Entrapped electrolyte in a through-silicon via: what changes when the copper cannot expand freely

1. The result and its premises

Consider a spherical cavity of radius a in a large elastic metal, completely filled with liquid and heated by ΔT. The liquid gains the pressure

Δp = (α_L − 3α_M)ΔT / [β_L + 3/(4G)],   (1)

and a wall that was initially free of stress first yields at

p = 2σ_Y/3.   (2)

Here α_L is the volume expansion coefficient of the liquid and β_L its isothermal compressibility. The metal has linear expansion coefficient α_M, shear modulus G and uniaxial yield stress σ_Y.

Both equations assume that the metal far from the cavity expands freely and so stays free of stress. We drop this assumption for copper bonded into a through-silicon via, derive the correction to first order in the thermal mismatch, and evaluate it for trapped acid copper sulfate solution at 100 °C.

The other premises are kept:

• At the starting temperature T₀ the solids are free of stress and the liquid is at ambient pressure. Pressures are measured from ambient, so p = Δp.
• The temperature is uniform, the material coefficients are constant, and strains and volume changes are kept to first order.
• The solids are isotropic and linearly elastic. The metal starts to yield when its von Mises stress reaches σ_Y.
• The cavity is sealed and contains no gas. The liquid stays a single phase and does not react, and surface tension is left out.

Stresses are positive in tension and pressures are positive in compression. The metal's bulk modulus is K, its Lamé constant is λ = K − 2G/3, and its Poisson ratio is ν = (3·K − 2G)/[2(3·K + G)].

2. Where free expansion enters

Let the metal far from the cavity carry a hydrostatic pressure P, which we leave open for now. With r the distance from the cavity center, the spherically symmetric displacement that satisfies elastic equilibrium is

u = α_M ΔT r − Pr/(3·K) + C/r².

The three terms are free thermal expansion, uniform compression and the disturbance caused by the cavity. Hooke's law gives the radial stress σ_r = −P − 4GC/r³ and the tangential stress σ_θ = −P + 2GC/r³. The liquid imposes σ_r = −p at r = a, which fixes C = (p − P)a³/(4G).

The relative change of cavity volume is 3u(a)/a:

ΔV/V = 3α_M ΔT − P/K + 3(p − P)/(4G).   (3)

The liquid changes its volume by the fraction α_L ΔT − β_L p. It fills the cavity, so the two fractions are equal, and solving for p gives

p = {(α_L − 3α_M)ΔT + P[1/K + 3/(4G)]} / [β_L + 3/(4G)].   (4)

At the wall, the difference between tangential and radial stress is

σ_θ − σ_r = 3(p − P)/2.   (5)

The two tangential stresses are equal in this spherical field, so the von Mises stress at the wall is the magnitude of (5).

Setting P = 0 turns (4) into (1), and equating (5) to σ_Y then gives (2). The assumption therefore enters through one boundary condition, zero remote stress, and it is used twice: in the volume balance and in the yield condition.

As a check on (4), fill the cavity with a liquid that matches the metal, α_L = 3α_M and β_L = 1/K. Then p = P, as required for a body that compresses uniformly.

3. The stress that silicon puts into the copper

Model the via as an infinitely long copper cylinder of radius R, bonded to unbounded silicon with linear expansion coefficient α_S and shear modulus G_S. Leave the cavity out for this step, and define the mismatch strain

e = (α_M − α_S)ΔT.

Measure all strains from the freely expanded state of the silicon. The silicon then has no thermal strain, and the copper has the thermal strain e in every direction. The axial strain is zero in both materials, because they are bonded and the distant silicon is free of stress.

Let ρ be the distance from the via axis. The radial displacement is ερ in the copper and εR²/ρ in the silicon, with a constant ε still to be found. These fields satisfy equilibrium and join continuously at ρ = R. In the copper, Hooke's law gives a uniform transverse stress σ_t and a uniform axial stress σ_z:

σ_t = 2(λ + G)ε − 3Ke,
σ_z = 2λε − 3Ke.

The silicon field has no volume change, and its radial stress at the interface is −2G_S ε. Equating this to σ_t gives ε = 3Ke/(2D), where

D = K + G/3 + G_S.

The stresses in the copper are then

σ_t = −3Ke G_S/D,
σ_z = −3Ke (G + G_S)/D.

Split this state into a mean pressure P = −(2σ_t + σ_z)/3 and a stress difference s = σ_z − σ_t:

P = 3Ke (G_S + G/3)/D,
s = −3Ke G/D.   (6)

For e > 0 the copper is compressed, and more strongly along the axis than across it. The von Mises stress of the via without a cavity is |s|.

Two limits check (6). For rigid surroundings, G_S → ∞, we get P = 3Ke and s = 0. For G_S → 0 with the axial constraint retained, σ_t vanishes and σ_z = −Ee, the stress in a bar held at both ends, with Young's modulus E = 9KG/(3·K + G).

4. The corrected pressure

Now place the cavity in the via. Take a to be small compared with its distance from the silicon, so that (6) acts as a uniform remote stress. By linearity, the response is the spherical field of Section 2 plus the response of an empty cavity to the traceless part of the remote stress. That part is 2s/3 along the via axis and −s/3 across it.

Measure the polar angle θ from the via axis, let φ be the azimuth, and write x = r/a, Q = (3cos²θ − 1)/2 and N = 7 − 5ν. The displacement caused by the traceless part is

u_r = [sa/(6G)] f(x) Q,
u_θ = [sa/(6G)] g(x) dQ/dθ,   (7)

with

f(x) = 2x + [5(5 − 4ν)/x² − 9/x⁴]/N,
g(x) = x + [5(1 − 2ν)/x² + 3/x⁴]/N.

The terms proportional to x reproduce the remote strain. Substitution into Hooke's law shows that (7) satisfies equilibrium and leaves no normal or shear traction at x = 1.

The average of Q over a sphere is zero. The stress difference s thus changes the shape of the cavity without changing its volume to first order, and (4) holds with P taken from (6). Write p₀ for the free-expansion pressure (1). The corrected pressure is

p = p₀ + ηP,
η = [1/K + 3/(4G)] / [β_L + 3/(4G)].   (8)

The factor η is the fraction of the remote pressure that reaches the liquid. It is below 1 whenever the liquid is more compressible than the metal. Writing p = p₀(1 + δ), the relative correction is

δ = [3(α_M − α_S)/(α_L − 3α_M)] × [1 + 3·K/(4G)] × [(G_S + G/3)/D].   (9)

Both ΔT and β_L have canceled, so the liquid enters δ through α_L alone. For α_M > α_S and α_L > 3α_M, confinement raises the pressure.

5. The corrected yield condition

The change of shape does contribute to the wall stress. At x = 1 we have f = 2k and g = k, with k = 15(1 − ν)/N. The wall therefore moves k times as far as it would under the remote traceless strain alone, and its tangential strains from (7) are

ε_θ = k[s/(2G)](sin²θ − 1/3),
ε_φ = −ks/(6G).

This part of the field has no normal stress at the wall. Hooke's law then gives σ_θ = 2G(ε_θ + νε_φ)/(1 − ν), and the same expression with θ and φ exchanged for σ_φ.

Define two stress scales,

q = 3(p − P)/2,
w = 5s/N.

Adding the spherical contribution (5), the principal stress differences at the wall are

A = σ_θ − σ_r = q + w(3sin²θ − 1 − ν),
B = σ_φ − σ_r = q + w(3ν sin²θ − 1 − ν),   (10)

and the von Mises stress is

σ_eq = √(A² − AB + B²).   (11)

The expression under the root is a positive definite quadratic form, and A and B are linear in sin²θ. It is therefore convex in sin²θ and takes its largest value at an end of the range, either at the poles or on the equator:

Poles (θ = 0 or π): σ_eq = |q − (1 + ν)w|.
Equator (θ = π/2): use (11) with A = q + (2 − ν)w and B = q − (1 − 2ν)w.

Call the larger of these two values σ_wall. The condition that replaces (2) is

σ_wall = σ_Y.   (12)

For s = 0 it reduces to |p − P| = 2σ_Y/3, and with P = 0 as well it returns to (2). The pressure (8) receives P multiplied by η, whereas the wall stress contains P and s without that factor.

6. Size of the correction at 100 °C

The solids are described by these compiled values:

• Copper: C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa (Blaschke, room temperature).
• Silicon: C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018).
• Linear expansion at 293 K: α_M = 16.5 ppm/K and α_S = 2.6 ppm/K (Kaye and Laby Online, NPL).

To obtain isotropic model solids, take K = (C₁₁ + 2C₁₂)/3 and use the Hill shear modulus, the mean of the Voigt and Reuss values

G_V = (C₁₁ − C₁₂ + 3C₄₄)/5,
G_R = 5(C₁₁ − C₁₂)C₄₄ / [4C₄₄ + 3(C₁₁ − C₁₂)].

This gives K = 137 GPa, G = 47.5 GPa and ν = 0.345 for the copper, and G_S = 66.5 GPa for the silicon.

The acid copper sulfate solution is represented by a model liquid with assumed values α_L = 500 ppm/K and β_L = 0.45 GPa⁻¹. The stress-free temperature is assumed to be T₀ = 293.15 K (20 °C), so ΔT = 80 K. The results below belong to this model.

Via stress. The mismatch strain is e = 0.00111. It produces σ_t = −138 MPa and σ_z = −237 MPa, so P = 171 MPa and s = −98.9 MPa.

Liquid pressure. Equation (1) gives p₀ = 77.4 MPa. With η = 0.0496, confinement adds 8.50 MPa, which brings the pressure to p = 85.9 MPa. The relative correction is δ = 11.0 %.

For comparison, the wall compliance 3/(4G) that equation (1) already includes lowers the pressure by 2.72 MPa. In this via, the omitted confinement term is larger than that retained term.

Wall stress. With free expansion the wall stress is 3p₀/2 = 116 MPa at every angle. In the via P exceeds p, so the spherical contribution changes sign and becomes q = −128 MPa.

The second scale is w = −93.7 MPa. At the poles the two contributions oppose each other and leave σ_eq = 2.3 MPa. On the equator A = −284 MPa and B = −99.2 MPa, which give σ_wall = 249 MPa.

Confinement thus raises the liquid pressure by about a tenth, but it multiplies the highest wall stress by 2.15.

Onset of yield. Every stress in the elastic solution is proportional to ΔT, so (12) is reached at the temperature rise ΔT × σ_Y/σ_wall. Take an assumed yield stress of 200 MPa. Equation (2) then sets the limit at 133 MPa, above p₀, and predicts an elastic wall at 100 °C.

The confined solution instead reaches (12) on the equator at 84 °C, with the liquid at 68.9 MPa. Yielding starts no later than this temperature. The cavity is the cause, since |s| stays below this yield stress over the whole heating range. For the elastic values at 100 °C to apply, σ_Y must be at least 249 MPa.

Dependence on the liquid. The table repeats the elastic calculation at 100 °C for a lower and a higher assumed α_L. Pressures and stresses are in MPa.

α_L (ppm/K) | p₀ | p | δ (%) | wall stress, free | wall stress, confined
300 | 43.0 | 51.5 | 19.8 | 64.5 | 291
500 | 77.4 | 85.9 | 11.0 | 116 | 249
700 | 112 | 120 | 7.61 | 168 | 212

The free wall stress rises with α_L, while the confined wall stress falls. The reason follows from (10) and (11), which give

d(σ_eq²)/dq = A + B.

On the equator A + B is negative in all three rows, so extra liquid pressure lowers the stress there. An empty cavity, with p = 0 in the same via, has σ_wall = 358 MPa, higher than any of the filled cases. Over this range the trapped liquid supports the wall against the compression imposed by the silicon.

For which liquids does free expansion underestimate the wall stress? The plot shows the elastic wall stress against α_L at 100 °C with β_L = 0.45 GPa⁻¹, along with the empty-cavity value and the assumed σ_Y = 200 MPa, above which the elastic values would require a stronger copper. The equator remains more highly stressed than the poles throughout, and its falling curve meets the rising free-expansion line only beyond the highest tabulated value, 700 ppm/K, so free expansion underestimates the stress most for the liquids that expand least.

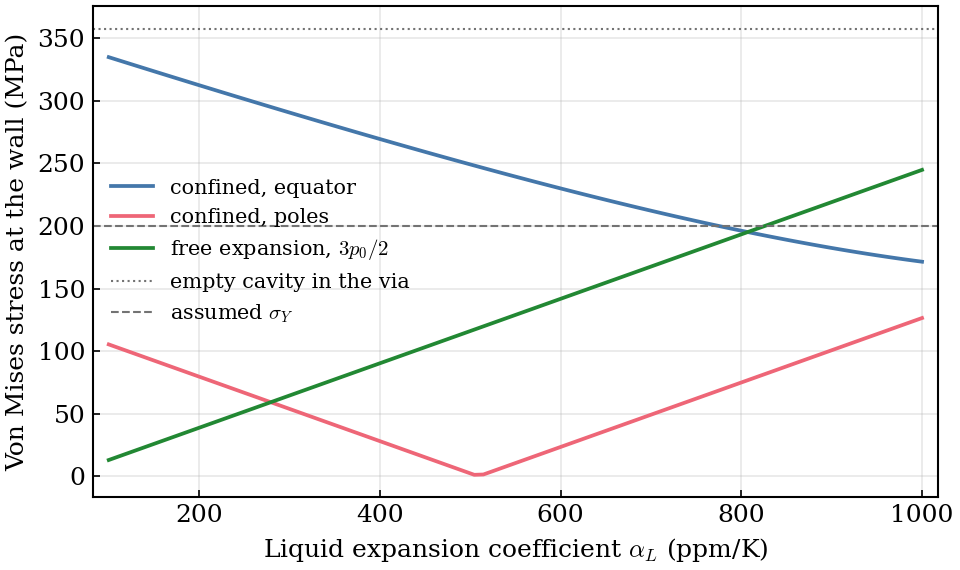

7. Range of validity

Equations (8) to (12) hold under the premises of Section 1 for a long, isolated via that stays bonded to the silicon. The cavity must be small compared with its distance from the via sidewall, and it must lie many via radii from either end. The equations apply from the stress-free temperature up to the first yielding of the copper, as long as the liquid fills the cavity as a single phase.